# Conversion against voiding in a solder bump

Dear colleague,

A solder joint under current runs two clocks. One measures how long the pad metal needs to turn all the solder into intermetallic. The other measures how long the current needs to open a void across the cathode contact. I derive the condition under which the first clock finishes first, and the critical current density that follows. I then apply both to a tin-silver bump with 80 µm of solder, at the same current density as a microbump.

## Premises and conventions

1. The joint is a column of constant cross-section $A$ carrying a constant current $I$. The nominal current density is $j=I/A>0$. The temperature $T$ is uniform and constant.
2. Electrons enter the solder at the cathode pad and leave at the anode pad. Tin drifts with the electrons, so it moves away from the cathode pad.
3. One flat intermetallic layer of thickness $h(t)$ grows from the anode pad over the whole area $A$. The pad holds enough metal to convert all the solder, and the growth constant does not depend on $j$.
4. No tin arrives through the cathode pad. The drift is opposed by no stress gradient and no concentration gradient.
5. The void at the cathode is flat, with a fixed opening $w$, and spreads sideways. The current is uniform over the contact that remains.
6. Displaced tin stays in the joint and still has to be converted. Until conversion is complete, unreacted solder borders the remaining cathode contact.
7. The finished intermetallic does not drift. Complete conversion therefore stops the void.

Both clocks start at $t=0$. I write $k$ for the growth constant, with the unit of a diffusion coefficient, and $k_B$ for Boltzmann's constant.

## The conversion clock

Pad metal enters the layer at the pad face, diffuses through it and reacts with tin at the solder face. Let $\Delta C$ be the fixed difference in pad-metal concentration between the two faces, and $D_i$ the diffusion coefficient in the layer. For a linear concentration profile, Fick's law gives the flux

$$J=\frac{D_i\,\Delta C}{h}.$$

Let $n_M$ be the number of pad-metal atoms per volume of layer at the solder face. When this face advances by $dh$, the new layer takes up $n_M\,dh$ atoms per area. These atoms are supplied by the flux, so $n_M\,dh=J\,dt$ and

$$\frac{dh}{dt}=\frac{k}{h},\qquad k=\frac{D_i\,\Delta C}{n_M}.$$

Growth slows as the layer thickens because each atom has farther to travel. Separating the variables gives $h\,dh=k\,dt$. With no layer at the start,

$$\int_0^{h}h'\,dh'=k\int_0^t dt'\quad\Longrightarrow\quad h(t)=\sqrt{2kt}.$$

Let $h_f$ be the thickness at which all the solder is converted. Setting $h=h_f$ gives the conversion time

$$t_f=\frac{h_f^2}{2k}.$$

The thickness $h_f$ follows from counting tin. Let the solder have initial height $H$ and contain $n_0$ tin atoms per volume, and let the intermetallic contain $n_S$. All the tin ends up in the layer, so $n_0HA=n_Sh_fA$ and

$$h_f=rH,\qquad r=\frac{n_0}{n_S}.$$

Two joints made of the same solder and the same intermetallic share the same $r$. The ratio of their final layer thicknesses is then the ratio of their solder heights.

## The voiding clock

The electron wind and the direct field together exert a force on a tin ion. Let its magnitude be $Z^*eE$, where $Z^*>0$ is the magnitude of the effective charge number, $e$ the elementary charge and $E$ the magnitude of the electric field. With solder resistivity $\rho$ and local current density $j_{\rm loc}$, Ohm's law gives $E=\rho j_{\rm loc}$.

For a force weak enough that the drift is linear in it, the Nernst–Einstein relation gives the mobility $D/(k_BT)$, where $D$ is the diffusion coefficient of tin that enters this relation. The local drift speed is

$$u_{\rm loc}=b\,j_{\rm loc},\qquad b=\frac{D\,Z^*e\rho}{k_BT}.$$

As the void spreads, the contact shrinks and the local current density rises. Does the void therefore speed up? Let it cover a fraction $\theta$ of the pad. The remaining contact has area $A(1-\theta)$, so

$$j_{\rm loc}=\frac{I}{A(1-\theta)}.$$

Tin leaves the contact at speed $u_{\rm loc}$ and is not replaced. The void volume $V$ therefore grows as

$$\frac{dV}{dt}=u_{\rm loc}\,A(1-\theta)=b\,\frac{I}{A(1-\theta)}\,A(1-\theta)=bI.$$

The faster drift and the smaller contact cancel. At constant current and temperature the void volume grows at a constant rate.

It is convenient to spread this volume over the full pad. The mean removed thickness $s=V/A$ obeys

$$\frac{ds}{dt}=\frac{bI}{A}=bj\equiv u.$$

Here $u$ is the drift speed at the nominal current density. With $s=0$ at the start, $s=ut$.

The void volume is also $V=w\theta A$, so $s=w\theta$. The contact is lost at $\theta=1$, when the mean removed thickness reaches a critical value $d_c$:

$$d_c=w,\qquad t_v=\frac{d_c}{u}.$$

In this model $d_c$ is the opening of the void. If the opening is the same in two joints, $d_c$ is the same too, whatever their solder heights.

## The race

Conversion comes first when $t_f<t_v$, that is, when

$$\frac{h_f^2}{2k}<\frac{d_c}{u}.$$

All four quantities are positive. Multiplying by $2ku/h_f^2$ keeps the direction of the inequality and gives

$$\boxed{\,u<u_c=\frac{2k\,d_c}{h_f^2}\,}$$

If $u>u_c$, the contact is lost first. If $u=u_c$, the two events coincide.

Since $u=bj$ and $b$ does not depend on $j$, the same condition reads $j<j_c$ with

$$\boxed{\,j_c=\frac{2k\,d_c}{b\,h_f^2}=\frac{2k\,d_c\,k_BT}{D\,Z^*e\rho\,h_f^2}\,}$$

At fixed $k$, $b$ and $d_c$ the critical current density scales as $h_f^{-2}$. The square comes from the growth law: doubling the final thickness multiplies the conversion time by four and leaves the voiding time unchanged.

The condition on $d_c$ matters. Suppose that the critical removed thickness grew with the joint, $d_c=\alpha h_f$ with a constant $\alpha$. Then

$$j_c=\frac{2k\alpha}{b\,h_f},$$

and the exponent would be $-1$. A thicker joint would then also have more to lose before it opened, which offsets one of the two powers.

## How far the loser gets

The two clocks also tell how far the slower process has come when the faster one finishes. This gives you something to look for in a cross-section.

If voiding wins, $j>j_c$, the layer thickness at contact loss is $h(t_v)=\sqrt{2kd_c/u}$. Dividing by $h_f$ gives

$$\frac{h(t_v)}{h_f}=\sqrt{\frac{2kd_c}{u\,h_f^2}}=\sqrt{\frac{j_c}{j}}.$$

If conversion wins, $j<j_c$, the void covers at that moment the fraction

$$\theta(t_f)=\frac{u\,t_f}{d_c}=\frac{u\,h_f^2}{2k\,d_c}=\frac{j}{j_c}.$$

A joint that wins its race therefore still carries a partial void. The two expressions differ in form because the layer grows as the square root of time and the void grows linearly.

The criterion can also be written in terms of two slopes that you can extract from a series of cross-sections. Plot $h^2$ against time; the slope is $2k$. Plot the covered fraction $\theta$ against time; the slope is $u/d_c$. Conversion comes first when

$$\frac{2k}{h_f^2}>\frac{u}{d_c}.$$

Both sides are rates with the unit of inverse time. Neither $D$ nor $Z^*$ is needed for this comparison.

## A layer present at the start

Reflow may leave a layer of thickness $h_0<h_f$ before the current is switched on. Let $h_f$ again denote the total thickness at complete conversion, now including $h_0$. The integral of the growth law starts at $h_0$:

$$t_f=\frac1k\int_{h_0}^{h_f}h\,dh=\frac{h_f^2-h_0^2}{2k}.$$

Voiding is unchanged, so

$$j_c=\frac{2k\,d_c}{b\,(h_f^2-h_0^2)}.$$

At fixed total thickness $h_f$, the head start raises the critical current density. It also changes the local scaling exponent at fixed $h_0$:

$$\frac{d\ln j_c}{d\ln h_f}=-\frac{2h_f^2}{h_f^2-h_0^2}.$$

This is steeper than $-2$ for any $h_0>0$ and returns to $-2$ as $h_0/h_f\to0$. If you compare joints with the same ratio $h_0/h_f$, then $h_f^2-h_0^2$ is proportional to $h_f^2$ and the law $j_c\propto h_f^{-2}$ holds as before.

## The bump with 80 µm of solder

Take a model tin-silver bump with solder height $H_2=$ 80 µm and a model microbump with $H_1=$ 8 µm. Both carry $j=$ 5000 A/cm² at $T=$ 423 K, and both start without a layer. The material parameters are assumed and shared by the two joints:

- growth constant $k=$ 10⁻¹⁷ m²/s,
- tin diffusion coefficient $D=$ 10⁻¹⁶ m²/s,
- effective charge number $Z^*=$ 10,
- solder resistivity $\rho=$ 1.5 × 10⁻⁷ Ω m,
- thickness ratio $r=$ 1.4,
- void opening $w=d_c=$ 3 µm.

The drift speed is the same in both joints because the current density is the same:

$$u=\frac{D\,Z^*e\rho j}{k_BT}.$$

It comes to 2.06 × 10⁻¹³ m/s. The contact would be lost after $t_v=d_c/u=$ 1.46 × 10⁷ s in either joint. The solder height enters through the conversion clock:

| Quantity | Microbump | Conventional bump |
|---|---|---|
| Solder height $H$ (µm) | 8 | 80 |
| Final thickness $h_f=rH$ (µm) | 11.2 | 112 |
| Conversion time $t_f$ (s) | 6.27 × 10⁶ | 6.27 × 10⁸ |
| Voiding time $t_v$ (s) | 1.46 × 10⁷ | 1.46 × 10⁷ |
| Critical speed $u_c$ (m/s) | 4.78 × 10⁻¹³ | 4.78 × 10⁻¹⁵ |
| Critical current density $j_c$ (A/cm²) | 1.16 × 10⁴ | 116 |
| First event | conversion | loss of contact |

The current density lies between the two critical values, so the same load gives opposite outcomes. In the microbump conversion finishes first, with a void over a fraction $j/j_c=$ 0.430 of the pad. In the conventional bump the contact opens first. Its layer has by then grown to 17.1 µm, which is a fraction 0.152 of the thickness needed.

The changeover at this current density lies at the solder height for which $t_f=t_v$:

$$H_c=\frac1r\sqrt{\frac{2k\,d_c}{u}}.$$

For the assumed parameters this is 12.2 µm. Joints with less solder convert first; joints with more lose their contact first.

Solder height $H$ is varied in the plot of the critical current density $j_c$, on logarithmic axes, with $T=$ 423 K and the assumed material parameters, including $d_c=$ 3 µm, held fixed. Below the falling curve conversion comes first; above it the contact is lost first. At the common load of 5000 A/cm² the microbump lies below the curve and the conventional bump above it, with the crossing at $H_c$ between them.

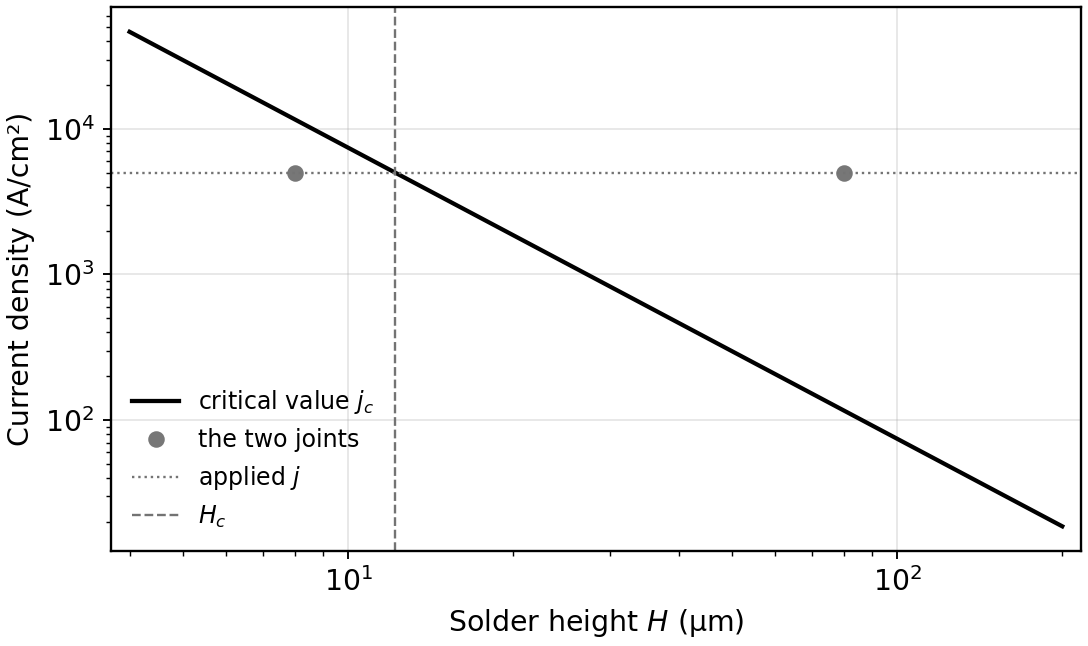

The absolute values belong to the model and move with its assumed parameters. The ratio of the two critical current densities does not:

$$\frac{j_{c,1}}{j_{c,2}}=\left(\frac{H_2}{H_1}\right)^2.$$

Here it equals 100. It rests on the premises and on the two joints sharing $k$, $b$, $r$ and $d_c$. To bring the conventional bump to the point where conversion wins, you would have to lower its current density below 116 A/cm² in this model.